\textbf{Student:} A fluorocarbon film on SiO$_2$ brings the fluorine that removes silicon, but it also brings carbon. How fluorine-rich must the film be for a cycle to leave no carbon behind?

\textbf{Lecturer:} Write the film as CF$_x$, where $x$ is the number of fluorine atoms per carbon atom. The answer is an atom count, so the premises come first.

\begin{enumerate}
\item Each cycle deposits a CF$_x$ film, and an ion step then drives its reaction with the oxide beneath. The ions supply energy and add no atoms to the balance.
\item The film is used up, with oxide in excess. All its fluorine leaves as SiF$_4$, and all removed silicon leaves as SiF$_4$.
\item The oxide is the only source of oxygen. Both oxygen atoms of each removed SiO$_2$ unit leave the surface.
\item Carbon leaves as CO or CO$_2$. Carbon that does not leave is the residue, and it holds neither fluorine nor oxygen.
\item Oxygen that carries no carbon away leaves as O$_2$.
\end{enumerate}

All amounts are counted per SiO$_2$ unit removed. Let $n$ be the film carbon consumed, $a$ the number of CO molecules, $b$ of CO$_2$, $d$ of O$_2$, and $r$ the carbon atoms left as residue. None of these can be negative.

\textbf{Student:} Why is $n$ not a free choice? I could deposit a thicker film.

\textbf{Lecturer:} A thicker film removes more oxide, by premise 2, so the ratio stays put. One silicon atom takes four fluorine atoms, and $n$ carbon atoms arrive with $nx$ of them:
\begin{equation}
nx = 4 \quad\Rightarrow\quad n=\frac{4}{x}. \label{eq:n}
\end{equation}
The carbon and oxygen balances are
\begin{equation}
a+b+r=\frac{4}{x}, \label{eq:c}
\end{equation}
\begin{equation}
a+2b+2d=2. \label{eq:o}
\end{equation}
Subtract (\ref{eq:o}) from (\ref{eq:c}). The CO term drops out, because CO carries one carbon atom per oxygen atom:
\begin{equation}
r=\frac{4}{x}-2+b+2d. \label{eq:key}
\end{equation}

\textbf{Student:} So making CO$_2$ increases the residue?

\textbf{Lecturer:} At fixed $x$ and $d$, yes. Each CO$_2$ molecule spends two oxygen atoms on one carbon atom, where two CO molecules would have carried off two. An O$_2$ molecule spends two oxygen atoms on no carbon at all, hence the factor 2 in front of $d$. Since $b\ge 0$ and $d\ge 0$, and since $r$ itself cannot be negative,
\begin{equation}
r\ \ge\ \max\left(0,\ \frac{4}{x}-2\right). \label{eq:bound}
\end{equation}

\textbf{Student:} That is a lower bound. You have not shown that any set of products reaches it.

\textbf{Lecturer:} Then let us construct one on each side of $x=2$, using CO as the sole carbon product, so $b=0$.

For $x<2$, take $a=2$ and $d=0$. Equation (\ref{eq:o}) holds, and (\ref{eq:c}) gives $r=4/x-2$, which is positive.

For $x\ge 2$, take $a=4/x$ and $r=0$. Equation (\ref{eq:c}) holds, and (\ref{eq:o}) gives $d=1-2/x$, which is not negative.

The bound is therefore attained for every $x>0$. The least residue on the CO route is
\begin{equation}
r_{\mathrm{CO}}=\max\left(0,\ \frac{4}{x}-2\right), \label{eq:rco}
\end{equation}
and it vanishes exactly when $x\ge 2$. Because (\ref{eq:bound}) covered all mixtures of CO, CO$_2$ and O$_2$, no such mixture lowers the critical ratio below 2.

\textbf{Student:} Equation (\ref{eq:rco}) diverges as $x$ goes to zero. A finite film cannot leave infinite carbon.

\textbf{Lecturer:} It diverges per SiO$_2$ unit removed, and a film with little fluorine removes few units. Let the film hold $N_{\mathrm C}$ carbon atoms per area. By (\ref{eq:n}) it removes
\begin{equation}
N_{\mathrm{ox}}=\frac{N_{\mathrm C}}{n}=\frac{x\,N_{\mathrm C}}{4} \label{eq:nox}
\end{equation}
oxide units per area. For $x<2$ the residue per area and cycle is then
\begin{equation}
N_{\mathrm{ox}}\left(\frac{4}{x}-2\right)=N_{\mathrm C}\left(1-\frac{x}{2}\right). \label{eq:area}
\end{equation}
As $x\to 0$ this tends to $N_{\mathrm C}$: all the film's carbon stays, and no more than that.

\textbf{Student:} Now suppose the carbon leaves as CO$_2$ alone. Is the threshold still 2?

\textbf{Lecturer:} Set $a=0$. Then (\ref{eq:o}) gives $b=1-d$, and (\ref{eq:c}) becomes
\begin{equation}
r=\frac{4}{x}-1+d .
\end{equation}
With $d\ge 0$ and $r\ge 0$ the least residue is
\begin{equation}
r_{\mathrm{CO_2}}=\max\left(0,\ \frac{4}{x}-1\right). \label{eq:rco2}
\end{equation}
It is reached with $d=0$ for $x\le 4$, and with $d=1-4/x$ for $x>4$. Complete removal as CO$_2$ alone thus requires $x\ge 4$.

\textbf{Student:} What happens between 2 and 4? On the CO route you sent surplus oxygen away as O$_2$. I doubt that every surface reaction offers that exit.

\textbf{Lecturer:} Then close it. Put $d=0$ and ask for $r=0$. Equation (\ref{eq:key}) fixes $b$, and (\ref{eq:c}) then fixes $a$:
\begin{equation}
b=2-\frac{4}{x},\qquad a=\frac{8}{x}-2. \label{eq:mix}
\end{equation}
The first is non-negative for $x\ge 2$, the second for $x\le 4$. Within $2\le x\le 4$ the carbon therefore leaves completely without any O$_2$, in the reaction
\begin{equation}
\mathrm{SiO_2}+\frac{4}{x}\,\mathrm{CF}_x\ \rightarrow\ \mathrm{SiF_4}+\left(\frac{8}{x}-2\right)\mathrm{CO}+\left(2-\frac{4}{x}\right)\mathrm{CO_2}. \label{eq:reaction}
\end{equation}
At $x=2$ it yields CO and no CO$_2$; at $x=4$ it yields CO$_2$ and no CO. With O$_2$ excluded, pure CO without residue is possible at $x=2$ alone.

\textbf{Student:} You are choosing the mixture to suit the balance. What if the surface chemistry dictates the share of CO$_2$?

\textbf{Lecturer:} Let a fraction $\theta$ of the departing carbon leave as CO$_2$, with $0\le\theta\le 1$. If $m=a+b$ carbon atoms depart, then $b=\theta m$ and $a=(1-\theta)m$. The oxygen balance (\ref{eq:o}) reads
\begin{equation}
(1+\theta)\,m+2d=2 \quad\Rightarrow\quad m=\frac{2(1-d)}{1+\theta}.
\end{equation}
Since $r=4/x-m$,
\begin{equation}
r=\frac{4}{x}-\frac{2(1-d)}{1+\theta}\ \ge\ \frac{4}{x}-\frac{2}{1+\theta}. \label{eq:theta}
\end{equation}
Zero residue requires the right-hand side not to be positive, so
\begin{equation}
x\ \ge\ x_{\mathrm c}(\theta)=2(1+\theta). \label{eq:xc}
\end{equation}
Conversely, when (\ref{eq:xc}) holds, $d=1-2(1+\theta)/x$ is non-negative and gives $r=0$. The two routes are the ends of this line: $x_{\mathrm c}(0)=2$ and $x_{\mathrm c}(1)=4$. Read the other way, a film of given $x$ between 2 and 4 tolerates a CO$_2$ share up to
\begin{equation}
\theta_{\max}=\frac{x}{2}-1. \label{eq:thmax}
\end{equation}

The least residue falls as the film becomes richer in fluorine, and it reaches zero at $x=2$, 3 and 4 for $\theta=0$, 1/2 and 1. Plotted against $x$ is the lower bound of (\ref{eq:theta}), set to zero where it would be negative, with $\theta$ held fixed along each curve.

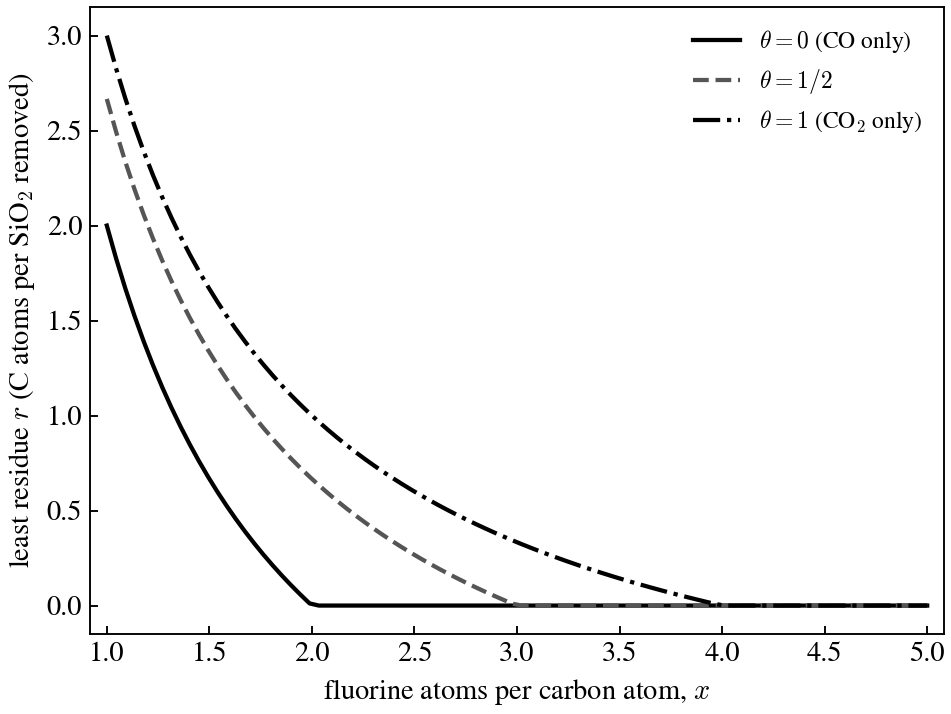

\textbf{Student:} One more objection. Premise 2 sends all the fluorine to silicon. Suppose some leaves as COF$_2$. That molecule removes carbon too, so does it help?

\textbf{Lecturer:} Relax that premise and count. Let $g$ molecules of COF$_2$ leave per SiO$_2$ unit removed. Each takes two fluorine atoms, so the film must supply $nx=4+2g$. The balances become
\begin{equation}
a+b+g+r=\frac{4+2g}{x},\qquad a+b+b+g+2d=2 .
\end{equation}
Subtracting the second from the first removes both $a$ and $g$ from the left-hand side, and
\begin{equation}
r=\frac{4+2g}{x}-2+b+2d\ \ge\ \frac{4+2g}{x}-2. \label{eq:cof2}
\end{equation}
COF$_2$ carries one carbon atom per oxygen atom, just as CO does, so it gains nothing on oxygen. It does divert fluorine from silicon, and more film carbon must arrive to make up for it. Zero residue now requires $x\ge 2+g$, so this exit raises the necessary ratio.

\textbf{Student:} Then let me test the original premises, with $g=0$, on a fluorine-rich film with $x=2.5$.

\textbf{Lecturer:} This value lies between 2 and 4, so (\ref{eq:rco}) gives a least residue of zero, while removal as CO$_2$ alone would leave some. For amounts per area, take a model film with an assumed carbon content of $N_{\mathrm C}=10\ \mathrm{nm^{-2}}$ on a model oxide with an assumed density of $\rho=22$ SiO$_2$ units per $\mathrm{nm^3}$.

Equation (\ref{eq:n}) gives $n=1.60$ carbon atoms per SiO$_2$ unit. If no O$_2$ forms, (\ref{eq:mix}) gives $a=1.20$ and $b=0.400$. These carry $a+b=1.60$ carbon atoms and $a+2b=2$ oxygen atoms, so both balances close with $r=0$. The CO$_2$ share is $\theta_{\max}=0.250$.

By (\ref{eq:nox}) the film removes $N_{\mathrm{ox}}=6.25\ \mathrm{nm^{-2}}$ oxide units, which is a depth per cycle of
\begin{equation}
\frac{N_{\mathrm{ox}}}{\rho}=\frac{x\,N_{\mathrm C}}{4\rho}=0.284\ \mathrm{nm}.
\end{equation}

\textbf{Student:} And if the chemistry insisted on CO$_2$ alone?

\textbf{Lecturer:} Then (\ref{eq:rco2}) leaves at least $0.600$ carbon atoms per SiO$_2$ unit removed, or $3.75\ \mathrm{nm^{-2}}$ in each cycle. The same model film can be residue-free when the CO$_2$ share stays at or below $0.250$, and it leaves carbon when the share is higher.